# A one-body Jastrow factor changes the orbitals and keeps the nodes

### At the trial function: what is assumed

Atomic units are used, with lengths in bohr and energies in hartree. The $N$ electrons have coordinates $\mathbf R=(\mathbf r_1,\dots,\mathbf r_N)$ and the Hamiltonian $H=-\frac12\sum_i\nabla_i^2+V(\mathbf R)$, where $V$ is the Coulomb energy of the electrons and fixed nuclei. The first $N_\uparrow$ electrons have spin up and the others spin down, and a wavefunction is antisymmetric under exchange within each group. Its energy is $E[\Psi]=\langle\Psi|H|\Psi\rangle/\langle\Psi|\Psi\rangle$. The trial function is

$$\Psi=e^{J}D,\qquad D=D^\uparrow D^\downarrow,\qquad J=J_1+J_{\rm r},\qquad J_1=\sum_{i=1}^N\chi(\mathbf r_i).\tag{1}$$

Each $D^\sigma=\det[\phi_j(\mathbf r_i)]$ has one row for each electron of spin $\sigma$, one column for each occupied orbital, and no normalising factor. The remainder $J_{\rm r}$ holds any terms that couple electrons. There are three premises.

1. The orbitals of a determinant are linearly independent and belong to the *complete orbital space* $\mathcal H$, the set of real continuous functions with finite norm and finite kinetic energy.
2. The function $\chi$ is real, continuous and the same for both spins. It is bounded and has a bounded gradient.
3. The whole exponent $J$ is real, finite at every $\mathbf R$, and symmetric under exchange within each spin group.

Wherever a derivative or an energy is taken, it is assumed to exist.

### Note 1. At "the factor goes into the determinant"

Take one spin group, number its electrons $1,\dots,n$, and put $A_{ij}=\phi_j(\mathbf r_i)$. The Leibniz formula writes $\det A$ as a sum over permutations $P$, and each term contains each electron once. Since the exponential of a sum is a product, one factor $e^{\chi(\mathbf r_i)}$ can be attached to the orbital that holds electron $i$:

$$e^{\sum_i\chi(\mathbf r_i)}\det A=\sum_P\operatorname{sgn}P\prod_{i=1}^n e^{\chi(\mathbf r_i)}\phi_{P(i)}(\mathbf r_i)=\det[\tilde\phi_j(\mathbf r_i)],\qquad\tilde\phi_j=e^\chi\phi_j.\tag{2}$$

In matrix form, $\tilde A=GA$ with $G=\operatorname{diag}(e^{\chi(\mathbf r_1)},\dots,e^{\chi(\mathbf r_n)})$. Two properties of $J_1$ were used. Being a sum over single electrons, it splits into row factors. Having the same $\chi$ in every row, it leaves each column a single function evaluated at $n$ positions, which is what an orbital is.

Applying (2) to both spins gives

$$\Psi=e^{J_{\rm r}}\tilde D^\uparrow\tilde D^\downarrow.\tag{3}$$

If $D$ is a linear combination of determinant products, every product takes up the same factor $e^{J_1}$. Equation (3) then holds term by term, with unchanged coefficients and with every orbital multiplied by $e^\chi$.

### Note 2. At "new orbitals": restoring orthonormality

The new orbitals of one spin have the overlap matrix

$$S_{jl}=\int e^{2\chi}\phi_j\phi_l\,d^3r.\tag{4}$$

For a nonzero real vector $y$, the form $y^{\mathsf T}Sy=\int e^{2\chi}(\sum_jy_j\phi_j)^2d^3r$ is positive, because the weight is positive and the orbitals are independent. Hence $S$ is positive definite, and there is a matrix $C$ with $C^{\mathsf T}SC=1$ and $\det C>0$. Both $S^{-1/2}$ and the triangular matrix of the Gram–Schmidt procedure qualify.

The orbitals $\psi_l=\sum_j\tilde\phi_jC_{jl}$ are orthonormal, and their Slater matrix is $\tilde AC$. Taking the determinant of $C^{\mathsf T}SC=1$ gives $\det C=(\det S)^{-1/2}$, so

$$e^{\sum_i\chi(\mathbf r_i)}\det[\phi_j(\mathbf r_i)]=\sqrt{\det S}\;\det[\psi_j(\mathbf r_i)].\tag{5}$$

The prefactor does not depend on the electron positions and cancels from normalised expectation values. The norm follows by expanding both determinants:

$$\int(\det\tilde A)^2\,d^{3n}r=\sum_{P,Q}\operatorname{sgn}P\operatorname{sgn}Q\prod_iS_{P(i)Q(i)}=n!\,\det S,$$

since for each of the $n!$ choices of $P$ the sum over $Q$ contributes $\det S$.

For $J_{\rm r}=0$ the state is thus a product of Slater determinants of orthonormal orbitals, to which the Slater–Condon rules apply. Using $CC^{\mathsf T}=S^{-1}$, its density for one spin is

$$\sum_j\psi_j^2=e^{2\chi}\sum_{j,l}\phi_j\,(S^{-1})_{jl}\,\phi_l.$$

The density therefore changes through the local weight $e^{2\chi}$ and also through the matrix $S^{-1}$.

### Note 3. At "the same determinant": what identifies it

Two nonzero determinants are proportional if and only if their orbitals span the same space. If the spans agree, the Slater matrices differ by a constant invertible matrix on the right, and the determinants differ by a constant factor.

For the converse, choose $n$ points at which $A$ is invertible. Let the position in row $i$ vary while the others stay fixed. Expansion along that row gives the function

$$\det A\;\sum_j\phi_j(\mathbf r)\,(A^{-1})_{ji},$$

where $A$ is evaluated at the chosen points. The columns of $A^{-1}$ are independent, so the $n$ functions obtained for $i=1,\dots,n$ span the occupied space. That space can thus be recovered from the values of the determinant, and proportional determinants have the same one.

### Note 4. At "redundant in a complete basis"

By premise 2, both $e^\chi$ and $e^{-\chi}$ are bounded, and

$$\nabla(e^{\pm\chi}\phi)=e^{\pm\chi}(\nabla\phi\pm\phi\nabla\chi)$$

is square integrable whenever $\phi$ and $\nabla\phi$ are. Multiplication by $e^\chi$ therefore maps $\mathcal H$ onto itself, with multiplication by $e^{-\chi}$ as its inverse. For fixed $J_{\rm r}$, the functions (1) with orbitals ranging over $\mathcal H$ form the same set for every $\chi$, including $\chi=0$. Their lowest energy, understood as an infimum, is independent of $\chi$. This is the meaning of redundancy.

The redundancy has a differential form. Replace $\chi$ by $\chi+\varepsilon\eta$, with $\eta$ obeying premise 2, and differentiate (2) at $\varepsilon=0$. A determinant is linear in each column, so

$$\Big[\sum_i\eta(\mathbf r_i)\Big]\det\tilde A=\sum_j\det\tilde A^{(j)},\tag{6}$$

where $\tilde A^{(j)}$ has the orbital $\tilde\phi_j$ replaced by $\eta\tilde\phi_j$. If the orbital parameters can produce the variations $\delta\phi_j=\eta\phi_j$, then $\partial\Psi/\partial\varepsilon$ is a linear combination of the derivatives with respect to those parameters. The overlap matrix of the parameter derivatives is then singular, because one joint change of the parameters leaves $\Psi$ unaltered.

### Note 5. At "complete": why a finite basis differs

Let the orbitals be confined to a finite-dimensional space $\mathcal B$. By note 3, the determinant (2) can be written with orbitals from $\mathcal B$ if and only if every occupied $e^\chi\phi_j$ lies in $\mathcal B$. For this to hold for every choice of occupied orbitals, multiplication by $e^\chi$ must map $\mathcal B$ into itself.

Suppose that it does, and that the basis functions are real analytic away from the nuclei, as Slater and Gaussian functions are. Multiplication by a real function is then a symmetric operator on a finite-dimensional space. It has an eigenfunction $v\neq0$ with some eigenvalue $\lambda$:

$$\big(e^{\chi(\mathbf r)}-\lambda\big)\,v(\mathbf r)=0.$$

A nonzero analytic function cannot vanish on an open set, so $e^\chi=\lambda$ on a dense set, and by continuity everywhere. A nonconstant $\chi$ therefore carries some function of such a basis out of $\mathcal B$. When $\mathcal B$ is just the occupied space, it gives a determinant that the basis cannot represent.

### Note 6. At "Hartree–Fock orbitals": what the factor can gain

Define $E_{\rm HF}$ as the infimum of $E[D^\uparrow D^\downarrow]$ over orbitals in $\mathcal H$. For a closed shell, let both spins share their orbitals, a restriction that the common factor $e^\chi$ preserves. By (3), $e^{J_1}D$ is one of the functions admitted to this minimisation. Hence, for any single product $D$ of this kind,

$$E[e^{J_1}D]\ \ge\ E_{\rm HF}.\tag{7}$$

A one-body factor acting alone recovers none of the correlation energy, defined as the lowering below $E_{\rm HF}$. If $D$ attains the infimum, $E[e^{\varepsilon J_1}D]$ has a minimum at $\varepsilon=0$, and its first derivative vanishes there for every $\chi$. Conversely, if a one-body factor alone lowers the energy of $D$, then $D$ is not the minimiser in the complete space. The premise $J_{\rm r}=0$ is part of each of these statements.

### Note 7. At "the nodes stay fixed"

This step uses premise 3 and does not need the one-body form. For real finite $J$ the number $e^J$ is positive, so at every configuration

$$\Psi(\mathbf R)=0\iff D(\mathbf R)=0,\qquad\operatorname{sgn}\Psi(\mathbf R)=\operatorname{sgn}D(\mathbf R).\tag{8}$$

Each condition has its own role. Finiteness prevents $e^J$ from adding a zero or cancelling one. Reality preserves the sign. Symmetry makes $\Psi$ inherit the antisymmetry of $D$. If $D$ is a sum of products, (8) refers to the zeros of the whole sum.

Define the fixed-node energy $E_{\rm FN}$ as the infimum of $E[\Phi]$ over antisymmetric functions $\Phi$ that vanish on the nodal set of the trial function. With the local Hamiltonian assumed here, the trial function enters this definition through that set alone. Since $e^JD$ is itself an admissible $\Phi$,

$$E_{\rm FN}[e^JD]=E_{\rm FN}[D]\le E[e^JD].\tag{9}$$

The orbital picture shows why (2) does not move the nodes. Suppose that $\phi_1>0$ everywhere, and divide each row by its first entry:

$$\det[\phi_j(\mathbf r_i)]=\Big[\prod_i\phi_1(\mathbf r_i)\Big]\det[g_j(\mathbf r_i)],\qquad g_j=\phi_j/\phi_1.\tag{10}$$

The zeros are set by the ratios $g_j$, from which $e^\chi$ cancels. A one-body factor changes the positive prefactor in (10) and keeps all the ratios. A change of orbitals that moves the nodes cannot be reproduced by any $J$ obeying premise 3.

### Note 8. At the local energy and the nuclear cusp

Away from the nodes, the row expansion of note 3 gives $\nabla_i^2D/D=\sum_j\nabla^2\phi_j(\mathbf r_i)(A^{-1})_{ji}$, with $A$ the matrix that holds electron $i$. The gradient obeys the same rule. For the new orbitals,

$$\nabla^2\tilde\phi_j=e^\chi\big[\nabla^2\phi_j+2\nabla\chi\cdot\nabla\phi_j+(\nabla^2\chi+|\nabla\chi|^2)\phi_j\big].$$

Since $\tilde A^{-1}=A^{-1}G^{-1}$, the factor $e^{\chi(\mathbf r_i)}$ cancels in the sum over $j$. With $\sum_jA_{ij}(A^{-1})_{ji}=1$ there remain

$$\frac{\nabla_i\tilde D}{\tilde D}=\frac{\nabla_iD}{D}+\nabla\chi,\qquad\frac{\nabla_i^2\tilde D}{\tilde D}=\frac{\nabla_i^2D}{D}+2\nabla\chi\cdot\frac{\nabla_iD}{D}+\nabla^2\chi+|\nabla\chi|^2,\tag{11}$$

with $\chi$ taken at $\mathbf r_i$. These are also the results of the product rule for $e^{J_1}D$. The drift $\nabla_i\Psi/\Psi$ and the local energy $H\Psi/\Psi$ are thus the same in both representations.

Now let $\phi$ and $\chi$ be spherical about a nucleus of charge $Z$ and expandable in powers of $r$. Because $\nabla^2r=2/r$, the singular part of $(-\frac12\nabla^2-Z/r)\phi$ is $-[\phi'(0)+Z\phi(0)]/r$. The cusp condition is that the bracket vanish. For $e^\chi\phi$ it reads

$$\phi'(0)+[Z+\chi'(0)]\,\phi(0)=0.\tag{12}$$

Every logarithmic slope $\phi'(0)/\phi(0)$ is shifted by the same amount $\chi'(0)$. Orbitals with different slopes cannot all be given the correct cusp by one $\chi$. If an orbital with $\phi(0)\ne0$ already has the correct cusp, keeping it requires $\chi'(0)=0$.

### Note 9. At "one-body": why a pair term is different

Let $J_{\rm r}=\sum_{i<j}w(r_{ij})$, with $w$ twice continuously differentiable for $r>0$. Let both spins be present, and let $D$ be nonzero on a dense set. Suppose that $e^JD^\uparrow D^\downarrow$ were another single product of an up-spin and a down-spin determinant. Taking logarithms away from the nodes would make $J$ a function of the up-spin coordinates plus a function of the down-spin coordinates.

The mixed second derivatives of $J$ with respect to two electrons of opposite spin would then vanish. These derivatives form minus the Hessian matrix of $w(|\mathbf r|)$, whose eigenvalues are $w''$, $w'/r$ and $w'/r$. Hence $w$ would be constant. A nonconstant pair term cannot be absorbed into the orbitals of a single product.

### Note 10. Numerical illustration: beryllium

Take $Z$ = 4 and the configuration $1s^22s^2$, with electrons 1 and 2 spin up and electrons 3 and 4 spin down. The model uses the minimal basis

$$u_1=e^{-\zeta_1r},\qquad u_2=r\,e^{-\zeta_2r},$$

with assumed exponents $\zeta_1$ = 3.7 and $\zeta_2$ = 0.96 in inverse bohr. All numbers below belong to this model. Two doubly occupied orbitals must span the whole basis, so by note 3 there is a single closed-shell state. It is the Hartree–Fock state of this basis, and any orthonormal pair of orbitals represents it.

**The nodes.** The ratio $g=u_2/u_1=re^{(\zeta_1-\zeta_2)r}$ has the derivative $[1+(\zeta_1-\zeta_2)r]e^{(\zeta_1-\zeta_2)r}$, which is positive because $\zeta_1>\zeta_2$. By (10), $D^\uparrow$ is a positive function times $g(r_2)-g(r_1)$, up to a constant. Thus $D$ vanishes where

$$(r_1-r_2)(r_3-r_4)=0$$

and nowhere else. By (8), the same holds for $e^JD$.

**The factor.** Choose $e^\chi=f=1+ce^{-\kappa r}$, with an assumed $\kappa$ = 10 in inverse bohr. Then $\chi'(0)=-c\kappa/(1+c)$. Imposing (12) on $u_1$ gives $c=(Z-\zeta_1)/(\kappa-Z+\zeta_1)$, which is 0.0309. Since $c$ is positive, premise 2 holds.

**The orbitals.** Put $M_{jl}=\int f^2u_ju_l\,d^3r$, $t=M_{12}/M_{11}$ and $\nu=M_{22}-tM_{12}$. The Gram–Schmidt procedure gives

$$\psi_1=\frac{fu_1}{\sqrt{M_{11}}},\qquad\psi_2=\frac{f\,(u_2-tu_1)}{\sqrt\nu}.$$

At $c=0$ these are the Hartree–Fock orbitals $\phi_1,\phi_2$. With $c$ as above, (4) gives $S_{11}$ = 1.00478, $S_{22}$ = 1.00014 and $S_{12}$ = −7.97 × 10⁻⁴, so that $\det S$ = 1.00491.

Each spin contributes one factor $\sqrt{\det S}$ in (5). Therefore $e^{J_1}D=(\det S)\,D_\psi$, where $D_\psi$ is the determinant product built from $\psi_1,\psi_2$. At the radii $r_1,\dots,r_4$ = 0.1, 1.5, 0.3 and 2.0 bohr, $D$ = 0.0342139 and $e^{J_1}$ = 1.01294, with product 0.0346564. The new orbitals give $D_\psi$ = 0.0344870, and multiplication by $\det S$ gives 0.0346564.

**The energy.** By note 2, the energy of $e^{J_1}D$ is that of the closed-shell determinant of $\psi_1,\psi_2$. Let $\rho_{jl}(q)$ be the Fourier transform of $\psi_j\psi_l$. With the Coulomb kernel $4\pi/q^2$ and the measure $d^3q/(2\pi)^3$, the repulsion of two spherical distributions is $(2/\pi)\int_0^\infty\rho\rho'\,dq$, where $\rho$ and $\rho'$ are their transforms. The Slater–Condon rules then give

$$E=2\sum_{j=1}^2\int\Big[\tfrac12\Big(\frac{d\psi_j}{dr}\Big)^2-\frac Zr\psi_j^2\Big]d^3r+\frac2\pi\int_0^\infty\big(\rho_{11}^2+\rho_{22}^2+4\rho_{11}\rho_{22}-2\rho_{12}^2\big)\,dq.$$

Each product $\psi_j\psi_l$ is a sum of terms $r^pe^{-xr}$ with $p=0,1,2$. Their transforms are $(-\partial/\partial x)^{p+1}[4\pi/(x^2+q^2)]$, obtained by differentiating the transform of $e^{-xr}/r$. The remaining one-dimensional integrals are evaluated numerically.

| Quantity | $D$, orbitals $\phi_j$ | $e^{J_1}D$, orbitals $f\phi_j$ |
|---|---|---|
| Logarithmic slope of orbital 1 at the nucleus (1/bohr) | -3.700 | -4.000 |
| Logarithmic slope of orbital 2 at the nucleus (1/bohr) | -4.088 | -4.388 |
| Zero in $r_4$ for $r_3$ = 0.3 bohr (bohr) | 0.3000 | 0.3000 |
| Energy (hartree) | -14.5565 | -14.5606 |

Both slopes shift by $\chi'(0)$, which is -0.300 per bohr, so the first orbital acquires the correct cusp and the second does not. The energy falls by 0.0041 hartree. By notes 5 and 6, this gain comes from leaving the minimal basis, and the lowered energy still obeys (7). The nodal surface is the same in both columns, and by (9) so is the fixed-node energy.

Only the curve of $f\phi_1$ meets the cusp value $-Z$ at the nucleus, among the logarithmic slopes of $\phi_j$ and $f\phi_j$ plotted against $r$ for $c$ = 0.0309 and $\kappa$ = 10 per bohr. The factor lowers both slopes by the same amount $|\chi'(r)|$, which fades over a distance of about $1/\kappa$ = 0.1 bohr. The shift that corrects the first orbital thus takes the second, which already starts below $-Z$, further from the correct cusp.

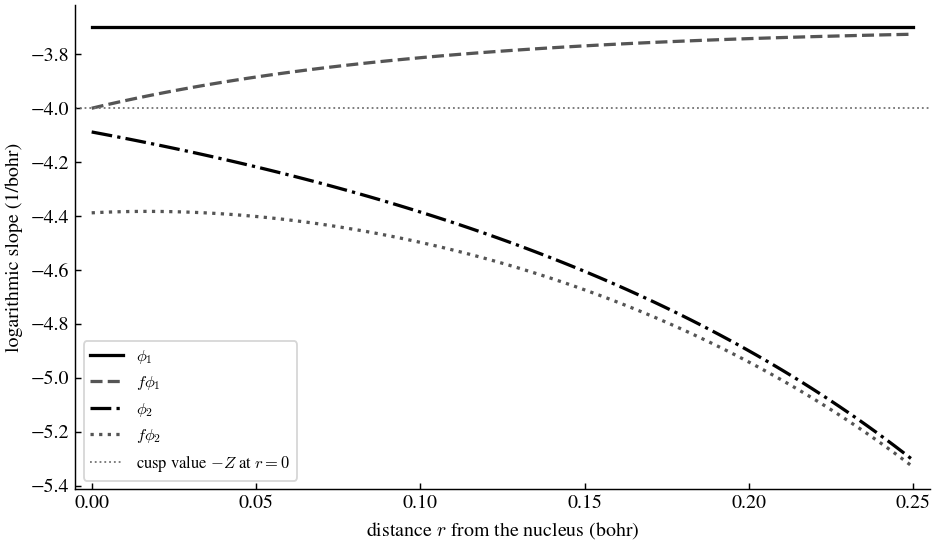

